# Bennett acceptance ratio as the minimum-variance estimator

## 1. Premises and conventions

States 0 and 1 are classical canonical ensembles at one temperature $T$ on one configuration space, with potential energies $U_0(x)$ and $U_1(x)$. With $k$ the Boltzmann constant and $s=0,1$, define

$$u_s=\frac{U_s}{kT},\qquad Z_s=\int e^{-u_s}\,dx,\qquad p_s=\frac{e^{-u_s}}{Z_s}.$$

An average over $p_s$ is written $\langle\cdot\rangle_s$. Differences are state 1 minus state 0: $\Delta U=U_1-U_0$ and $\Delta u=\Delta U/kT$, whichever state supplied the configuration. The target is the configurational free-energy difference $\Delta A$, in reduced form $\Delta a=\Delta A/kT=-\ln(Z_1/Z_0)$. These definitions give

$$\frac{p_0(x)}{p_1(x)}=e^{\Delta u(x)-\Delta a}.\tag{1}$$

The results hold under three premises.

- **P1.** $Z_0$ and $Z_1$ are finite, and both energies are finite almost everywhere. Hence $p_0$ and $p_1$ are positive on the same set.
- **P2.** The data are $n_0$ configurations drawn from $p_0$ and $n_1$ drawn from $p_1$, all mutually independent.
- **P3.** The total $N=n_0+n_1$ tends to infinity at fixed $n_0/n_1$. The variance of an estimate means that of its limiting normal distribution, which is of order $1/N$.

Sums over the two samples are written $\sum_{i\in0}$ and $\sum_{j\in1}$. Three abbreviations recur:

$$M=\ln\frac{n_0}{n_1},\qquad \rho=n_0p_0+n_1p_1,\qquad f(z)=\frac1{1+e^{z}}.$$

The Fermi function $f$ obeys $f(z)+f(-z)=1$ and $f'(z)=-f(z)f(-z)$.

## 2. A family of identities

Take a weight $w(x)>0$ that does not depend on the data, and set $X=we^{-u_1}$ and $Y=we^{-u_0}$. Call $w$ admissible if $\langle X^2\rangle_0$ and $\langle Y^2\rangle_1$ are finite. Since $e^{-u_s}=Z_sp_s$,

$$\langle X\rangle_0=Z_1I,\qquad \langle Y\rangle_1=Z_0I,\qquad I=\int w\,p_0p_1\,dx.$$

The integral $I$ cancels in the ratio:

$$\frac{Z_1}{Z_0}=\frac{\langle we^{-u_1}\rangle_0}{\langle we^{-u_0}\rangle_1}.\tag{2}$$

Replacing the averages by sample means gives one estimator for each weight:

$$\widehat{\Delta a}_w=-\ln\frac{\bar X}{\bar Y},\qquad \bar X=\frac1{n_0}\sum_{i\in0}X(x_i),\qquad \bar Y=\frac1{n_1}\sum_{j\in1}Y(x_j).\tag{3}$$

By the law of large numbers each of them converges to $\Delta a$. They are therefore compared by variance.

## 3. Variance for a given weight

Write $\bar X=\langle X\rangle_0(1+\delta_0)$ and $\bar Y=\langle Y\rangle_1(1+\delta_1)$. By P2 the relative errors $\delta_0$ and $\delta_1$ are independent, with zero means and variances

$$\operatorname{var}\delta_0=\frac1{n_0}\left[\frac{\int w^2p_0p_1^2\,dx}{I^2}-1\right],\qquad \operatorname{var}\delta_1=\frac1{n_1}\left[\frac{\int w^2p_0^2p_1\,dx}{I^2}-1\right].$$

By the central limit theorem both are asymptotically normal and of order $N^{-1/2}$. The error of (3) is

$$\widehat{\Delta a}_w-\Delta a=-\ln(1+\delta_0)+\ln(1+\delta_1)=\delta_1-\delta_0+O(\delta_0^2,\delta_1^2).$$

The remainder is of order $1/N$ in probability and drops out of the limiting distribution. The two variances add. With $p_1/n_0+p_0/n_1=\rho/(n_0n_1)$, their sum is

$$\sigma^2[w]=\frac{1}{I^2}\int\frac{w^2p_0p_1\rho}{n_0n_1}\,dx-\frac1{n_0}-\frac1{n_1}.\tag{4}$$

Multiplying $w$ by a constant changes neither (3) nor (4).

## 4. The optimal weight

Split the integrand of $I$ into two factors,

$$g=w\sqrt{\frac{p_0p_1\rho}{n_0n_1}},\qquad h=\sqrt{\frac{n_0n_1p_0p_1}{\rho}},\qquad gh=w\,p_0p_1.$$

The integral in (4) is $\int g^2dx$. Define the overlap integral

$$J=\int h^2\,dx=\int\frac{n_0n_1p_0p_1}{\rho}\,dx.\tag{5}$$

It is positive by P1, and finite because $n_1p_1/\rho\le1$ gives $J\le n_0$. The Cauchy–Schwarz inequality states $I^2\le J\int g^2dx$. Inserting this in (4),

$$\sigma^2[w]\ \ge\ \sigma_{\min}^2=\frac1J-\frac1{n_0}-\frac1{n_1}.\tag{6}$$

Equality holds if and only if $g$ is proportional to $h$, that is, for

$$w\propto\frac1\rho=\frac{Z_0}{n_0e^{-u_0}+n_1e^{\Delta a-u_1}},\tag{7}$$

where $Z_1=Z_0e^{-\Delta a}$ was used. The weight $1/\rho$ is admissible, since it gives the bounded functions $X\le Z_1/n_1$ and $Y\le Z_0/n_0$. It is thus the global minimiser in the family, unique up to a constant factor.

## 5. Fermi weighting and self-consistency

The optimum (7) contains the unknown $\Delta a$. Put a trial value $\theta$ in its place:

$$w_\theta=\frac1{n_0e^{-u_0}+n_1e^{\theta-u_1}},\qquad \xi(x)=M+\Delta u(x)-\theta.$$

The two averaged functions become Fermi functions:

$$X=\frac1{n_0e^{\Delta u}+n_1e^{\theta}}=\frac{e^{-\theta}}{n_1}f(\xi),\qquad Y=\frac1{n_0+n_1e^{\theta-\Delta u}}=\frac1{n_0}f(-\xi).$$

Both sample means carry the factor $1/(n_0n_1)$, which cancels in (3):

$$\widehat{\Delta a}_{w_\theta}=\theta-\ln\frac{\sum_{i\in0}f(\xi_i)}{\sum_{j\in1}f(-\xi_j)}.\tag{8}$$

Require the estimate to equal the trial value used in the weight. The logarithm must then vanish. Calling the solution $\hat\theta=\widehat{\Delta A}/kT$ gives the **Bennett acceptance ratio** equation

$$\boxed{\;\sum_{i\in0}f\!\left(M+\frac{\Delta U_i-\widehat{\Delta A}}{kT}\right)=\sum_{j\in1}f\!\left(-M-\frac{\Delta U_j-\widehat{\Delta A}}{kT}\right)\;}\tag{9}$$

To show that a solution exists and is unique, define

$$G(\theta)=\sum_{i\in0}f(\xi_i)-\sum_{j\in1}f(-\xi_j).$$

Since $d\xi/d\theta=-1$, each configuration of either sample contributes a positive term to the slope:

$$G'(\theta)=\sum_{l=1}^{N}f(\xi_l)f(-\xi_l)=\sum_{l=1}^{N}\frac1{2+2\cosh\xi_l}>0.\tag{10}$$

Also $G\to-n_1$ as $\theta\to-\infty$ and $G\to n_0$ as $\theta\to+\infty$. So $G$ has a single zero for any data with $n_0,n_1\ge1$.

## 6. The self-consistent root attains the bound

The weight behind (9) depends on the data through $\hat\theta$, so (4) does not apply to it directly. Its variance follows from the statistics of $G$.

At $\theta=\Delta a$, equation (1) gives

$$f(\xi)=\frac{n_1p_1}{\rho}\equiv q,\qquad f(-\xi)=\frac{n_0p_0}{\rho}=1-q,\qquad J=\int\rho\,q(1-q)\,dx.$$

Let $E$ denote the expectation over data sets.

**Mean.** From $n_0p_0=\rho(1-q)$ and $n_1p_1=\rho q$,

$$n_0\langle q\rangle_0=n_1\langle1-q\rangle_1=J,\qquad\text{so}\qquad E\,G(\Delta a)=0.$$

**Slope.** From (10),

$$E\,G'(\Delta a)=\int(n_0p_0+n_1p_1)\,q(1-q)\,dx=J.$$

**Variance.** The terms of $G$ are independent, so their variances add:

$$\begin{aligned}\operatorname{var}G(\Delta a)&=n_0\left[\langle q^2\rangle_0-\langle q\rangle_0^2\right]+n_1\left[\langle(1-q)^2\rangle_1-\langle1-q\rangle_1^2\right]\\&=\int\rho\left[(1-q)q^2+q(1-q)^2\right]dx-\frac{J^2}{n_0}-\frac{J^2}{n_1}\\&=J-J^2\left(\frac1{n_0}+\frac1{n_1}\right).\end{aligned}$$

By the law of large numbers, $G(\theta)/N$ converges at each $\theta$ to a strictly increasing function whose zero is $\Delta a$. Because $G$ is monotonic, its zero $\hat\theta$ converges to $\Delta a$. The mean-value theorem gives

$$0=G(\Delta a)+G'(\tilde\theta)\,(\hat\theta-\Delta a)$$

for some $\tilde\theta$ between $\hat\theta$ and $\Delta a$. Since $|f''|\le1$, we have $|G''|\le N$, and therefore $G'(\tilde\theta)/J\to1$. To leading order, $\hat\theta-\Delta a=-G(\Delta a)/J$. This is asymptotically normal, with

$$\operatorname{var}\hat\theta=\frac{\operatorname{var}G(\Delta a)}{J^2}=\frac1J-\frac1{n_0}-\frac1{n_1}=\sigma_{\min}^2.\tag{11}$$

Under P1–P3, the root of (9) thus has the least variance that any admissible weight in (2) can give, and it needs no prior knowledge of $\Delta a$. The standard error of $\widehat{\Delta A}$ is $kT\sigma_{\min}$. The sum (10), evaluated at $\hat\theta$, estimates $J$ from the same data.

## 7. Equivalence with logistic maximum likelihood

Pool the $N$ configurations and pick one at random. Its label $s$, the state it came from, has prior probability $n_s/N$. By Bayes' theorem,

$$P(1\mid x)=\frac{n_1p_1}{\rho}=q,\qquad P(0\mid x)=1-q.$$

With $\theta$ in place of $\Delta a$, these probabilities are $f(\xi)$ and $f(-\xi)$, and the log-odds are

$$\ln\frac{P(1\mid x)}{P(0\mid x)}=\theta-M-\Delta u(x).$$

This is a logistic model in $\Delta u$ with slope fixed at $-1$ and unknown intercept $\theta-M$. Define its likelihood $L$ as the product of the probabilities of the labels:

$$\ln L(\theta)=\sum_{i\in0}\ln f(-\xi_i)+\sum_{j\in1}\ln f(\xi_j).$$

The properties of $f$ give $\partial_\theta\ln f(-\xi)=-f(\xi)$ and $\partial_\theta\ln f(\xi)=f(-\xi)$. Hence

$$\frac{d\ln L}{d\theta}=-G(\theta),\qquad \frac{d^2\ln L}{d\theta^2}=-G'(\theta)<0.$$

The likelihood has a single maximum, and it lies at the root of (9). The inverse of the expected curvature of $-\ln L$ at $\Delta a$ is $1/J$. By (11), this exceeds the variance at fixed sample sizes by $1/n_0+1/n_1$.

## 8. Illustration: a model of Li⁺ → Na⁺ in water

State 0 is hydrated Li⁺ and state 1 is hydrated Na⁺. The model keeps one solvent coordinate $x$, the radius of the first hydration shell. It runs over the whole real line in a harmonic well:

$$U_s(x)=\varepsilon_s+\tfrac12K_s(x-r_s)^2.$$

All well parameters are assumed, so the results belong to the model:

- radii $r_0$ = 2.0 Å and $r_1$ = 2.4 Å;
- force constants $K_0$ = 1.0 eV/Å² and $K_1$ = 0.8 eV/Å²;
- offset $\varepsilon_1-\varepsilon_0$ = 1.0 eV.

Take $T$ = 300 K, $n_0$ = 80000 and $n_1$ = 20000, so that $M$ = 1.39. Define

$$y=(x-r_0)\sqrt{\frac{K_0}{kT}},\qquad D=(r_1-r_0)\sqrt{\frac{K_0}{kT}},\qquad \kappa=\frac{K_1}{K_0}.$$

Here $D$ = 2.49 and $\kappa$ = 0.80. In the variable $y$, $p_0$ is a normal density of mean 0 and variance 1, and $p_1$ is one of mean $D$ and variance $1/\kappa$. The Gaussian integrals for $Z_s$ give

$$\Delta A=\varepsilon_1-\varepsilon_0+\tfrac12kT\ln\kappa,$$

which is 997.1 meV. Solving (9) numerically, with each sum replaced by its expectation, returns 997.1 meV. Quadrature of (5) gives $J$ = 6140.

Three other weights serve for comparison. Their variances follow from (4) by completing the square in each Gaussian integral.

**Forward exponential average**, $w=e^{u_0}$, for which (2) reads $Z_1/Z_0=\langle e^{-\Delta u}\rangle_0$:

$$\sigma^2=\frac{C_0-1}{n_0},\qquad C_0=\int\frac{p_1^2}{p_0}\,dy=\frac{\kappa}{\sqrt{2\kappa-1}}\exp\frac{\kappa D^2}{2\kappa-1}\qquad(\kappa>\tfrac12).$$

**Reverse exponential average**, $w=e^{u_1}$, for which $Z_0/Z_1=\langle e^{\Delta u}\rangle_1$:

$$\sigma^2=\frac{C_1-1}{n_1},\qquad C_1=\int\frac{p_0^2}{p_1}\,dy=\frac{1}{\sqrt{\kappa(2-\kappa)}}\exp\frac{\kappa D^2}{2-\kappa}\qquad(\kappa<2).$$

**Midpoint weight**, $w=e^{(u_0+u_1)/2}$:

$$\sigma^2=\left(\frac1{n_0}+\frac1{n_1}\right)\left(\frac1{B^2}-1\right),\qquad B^2=\left(\int\sqrt{p_0p_1}\,dy\right)^2=\frac{2\sqrt\kappa}{1+\kappa}\exp\left[-\frac{\kappa D^2}{2(1+\kappa)}\right].$$

| Weight | Standard error $kT\sigma$ (meV) | $\sigma^2/\sigma_{\min}^2$ |
|---|---|---|
| Forward exponential | 5.75 | 494 |
| Reverse exponential | 1.44 | 31.0 |
| Midpoint | 0.353 | 1.86 |
| Fermi, equation (9) | 0.259 | 1 |

Every variance scales as $1/N$ at fixed $n_0/n_1$. The last column is therefore the factor by which each method must enlarge both samples to match the Bennett error.

The plot below shows the four standard errors as the radius $r_1$ moves away from $r_0$ = 2.0 Å, with the force constants, the temperature and the sample sizes held fixed; the vertical line marks the case in the table. All four grow as the wells separate and the overlap of $p_0$ and $p_1$ shrinks, the two exponential averages far faster than the others. The Fermi weight gives the smallest error at every radius, as the bound (6) requires.

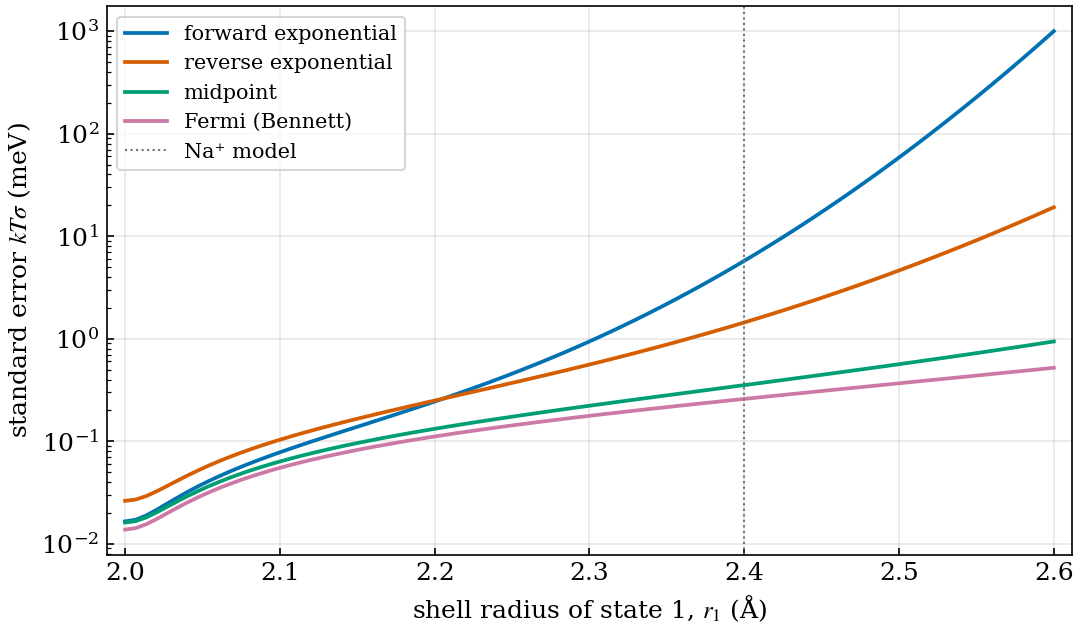

Each exponential average uses one of the two samples. Drawing all $N$ configurations in the better direction, from the Na⁺ state, gives a standard error of 0.645 meV, still larger than the 0.259 meV of the Bennett estimate from the same total number of configurations.